Base punch-through voltage of a lateral pnp transistor

STUDENT: A reverse voltage on the collector junction widens its depletion layer. At what voltage does that layer use up the base?

LECTURER: That voltage is the punch-through voltage V_PT. We derive it from these premises.

(1) Geometry. All quantities depend on one coordinate x, which runs from collector to emitter. The metallurgical collector junction is at x = 0, with the p-type collector at x < 0 and the n-type base at x > 0. W_B is the distance from x = 0 to the base-side edge of the emitter junction's depletion layer.

(2) Doping. The base holds a uniform net donor density N_B and the collector a uniform net acceptor density N_C, all ionised. Both have permittivity ε, and there is no sheet charge at the junction.

(3) Depletion approximation. The depletion layers have sharp edges and contain no mobile charge. Outside them the material is neutral and free of field.

(4) Bias. There are no resistive voltage drops. The emitter-base voltage V_EB is held fixed, so W_B is fixed as long as a neutral strip of base remains.

(5) Thick collector. Part of the collector stays neutral at every voltage considered.

The elementary charge q is positive. V is the base potential minus the collector potential, so V > 0 is reverse bias. V_bi is the built-in potential of the collector junction.

STUDENT: I would define W_B as the distance between the two metallurgical junctions.

LECTURER: Call that distance W_m. The donors next to the emitter already belong to the emitter junction's depletion layer, of width x_E in the base. The collector junction can therefore deplete W_B = W_m − x_E before the two layers meet. We shall obtain x_E from the same algebra.

STUDENT: Then start with the field.

LECTURER: Let the collector junction deplete the base from 0 to x_B and the collector from −x_C to 0. Gauss's law in one dimension is dE/dx = ρ/ε, with ρ = +qN_B in the base part and ρ = −qN_C in the collector part. The field vanishes at both outer edges, so integrating from those edges gives

E(x) = −qN_B(x_B − x)/ε for 0 < x < x_B,
E(x) = −qN_C(x + x_C)/ε for −x_C < x < 0.

The minus sign means that the field points from the donors to the acceptors, towards the collector.

STUDENT: You have two unknown widths. What ties them together?

LECTURER: Without sheet charge and with one permittivity, E is continuous at x = 0. Equating the two expressions there gives

N_B x_B = N_C x_C.

Multiplied by q, this says that the donor charge uncovered in the base equals, in magnitude, the acceptor charge uncovered in the collector, per unit area.

STUDENT: Now the voltage. The field at the junction is qN_B x_B/ε, so the base part should drop that field times x_B.

LECTURER: That would hold for a constant field. Here the magnitude falls linearly from qN_B x_B/ε to zero, so its mean is half the peak value. The potential difference is minus the integral of E:

φ(x_B) − φ(−x_C) = qN_B x_B²/(2ε) + qN_C x_C²/(2ε).

At V = 0 this difference is V_bi, with the n side at the higher potential. Reverse bias raises the base further above the collector, so the difference is V + V_bi.

STUDENT: And x_C is eliminated with the charge balance?

LECTURER: Yes. Put x_C = N_B x_B/N_C into the second term. It becomes qN_B² x_B²/(2εN_C), and the sum is

V + V_bi = qN_B x_B² (N_B + N_C)/(2εN_C).

The right side grows with x_B, so each increase of V moves the depletion edge towards the emitter. The neutral strip has width W_B − x_B, and it disappears when x_B = W_B. Hence

V_PT + V_bi = qN_B W_B² (N_B + N_C)/(2εN_C).

At that voltage the charge in the collector junction's depletion layer, counted on either side, is qN_B W_B per unit area. This is the whole dopant charge of the base between x = 0 and x = W_B.

STUDENT: What does "thick collector" demand in numbers?

LECTURER: The collector must supply x_C = N_B W_B/N_C at punch-through, so its thickness has to exceed that length.

STUDENT: You still owe me x_E.

LECTURER: Let the emitter be uniform too, with acceptor density N_E and a neutral part left over, and let V_bi,E be the built-in potential of its junction. Forward bias lowers the potential step there to U_E = V_bi,E − V_EB, which we take as positive. The same steps give

U_E = qN_B x_E² (N_B + N_E)/(2εN_E),

and therefore

x_E = √[2εN_E U_E/(qN_B(N_B + N_E))].

STUDENT: So far two layers touch. Why should that matter for the current? A vanishing strip is geometry.

LECTURER: Look at the barrier for holes. The base lies above the emitter by U_E, so a hole needs the energy qU_E to leave the emitter. While the neutral strip exists, U_E is set by V_EB, and the collector has no influence on it. Now raise the emitter-collector voltage V_EC beyond the point of contact, but keep it low enough that the field still changes sign at some plane inside the base, at a distance s from the emitter junction. Donors on one side of this plane balance emitter acceptors, and donors on the other side balance collector acceptors. The potential of the plane above the emitter and above the collector is then

U_E = qN_B s² (N_B + N_E)/(2εN_E),
U_C = qN_B (W_m − s)² (N_B + N_C)/(2εN_C).

The difference U_C − U_E is the potential of the neutral emitter above the neutral collector. It equals V_EC plus a constant set by the two built-in potentials. Its derivative is

d(U_C − U_E)/ds = −(qN_B/ε)[(W_m − s)(N_B + N_C)/N_C + s(N_B + N_E)/N_E],

which is negative for 0 < s < W_m. A larger V_EC therefore means a smaller s, and a smaller s means a smaller U_E. In this range beyond punch-through, the collector voltage lowers the emitter's hole barrier.

STUDENT: The junction might break down by avalanche before any of this happens.

LECTURER: We need one more premise to decide that. Let avalanche breakdown set in when the largest field magnitude reaches a critical value E_crit. The magnitude falls linearly on both sides of x = 0, so its maximum is at the junction:

E_max = qN_B x_B/ε.

This grows with x_B and hence with V. At punch-through it has the value

E_PT = qN_B W_B/ε.

If E_PT > E_crit, the critical field is reached at x_B = εE_crit/(qN_B), which is then shorter than W_B. A neutral strip is still present, and avalanche comes first. If E_PT < E_crit, the same length exceeds W_B, and punch-through comes first.

STUDENT: Doubling N_B doubles E_PT. Does it also double V_PT?

LECTURER: Not quite. V_PT + V_bi is proportional to N_B(1 + N_B/N_C), so at fixed W_B, N_C and ε it more than doubles. Doubling W_B at fixed doping makes V_PT + V_bi four times as large and E_PT twice as large.

STUDENT: Then let us put in a lateral silicon pnp, with an n-type epilayer as its base.

LECTURER: The epilayer has N_B = 2 × 10¹⁵ cm⁻³, and W_B = 3 µm, measured as in premise (1). For silicon at 300 K the compiled static dielectric constant is 11.7 (Ioffe Institute), and ε is this number times ε₀. The remaining inputs are assumed parameters of a model device: N_C = 10¹⁷ cm⁻³, a collector thickness of 2 µm, V_bi = 0.7 V and E_crit = 3 × 10⁵ V/cm.

First, the collector. It is depleted over x_C = N_B W_B/N_C = 0.0600 µm at punch-through, less than its thickness, so premise (5) holds at that voltage.

Second, the voltage. The base part contributes qN_B W_B²/(2ε) = 13.9 V. The factor (N_B + N_C)/N_C = 1.02 raises this to V_PT + V_bi = 14.2 V. Subtracting V_bi leaves

V_PT = 13.5 V.

STUDENT: And the avalanche test?

LECTURER: The peak field at punch-through is E_PT = 9.28 × 10⁴ V/cm, below the assumed E_crit. To reach E_crit, the layer would have to extend 9.70 µm into the base, farther than W_B. In this model device, punch-through comes before avalanche, at a reverse base-collector voltage of 13.5 V.

Punch-through is compared with avalanche by plotting V_PT against W_B, together with the voltage at which a sufficiently wide base would let the junction field reach E_crit. Held fixed are N_B = 2 × 10¹⁵ cm⁻³, N_C = 10¹⁷ cm⁻³, V_bi = 0.7 V, E_crit = 3 × 10⁵ V/cm and the dielectric constant 11.7. V_PT rises with W_B and meets the constant avalanche voltage at W_B = 9.70 µm, so punch-through comes first in a narrower base and avalanche in a wider one.

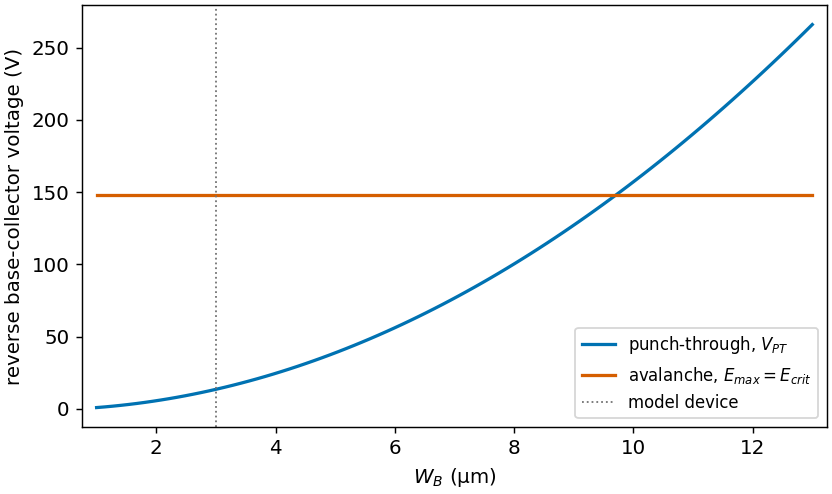

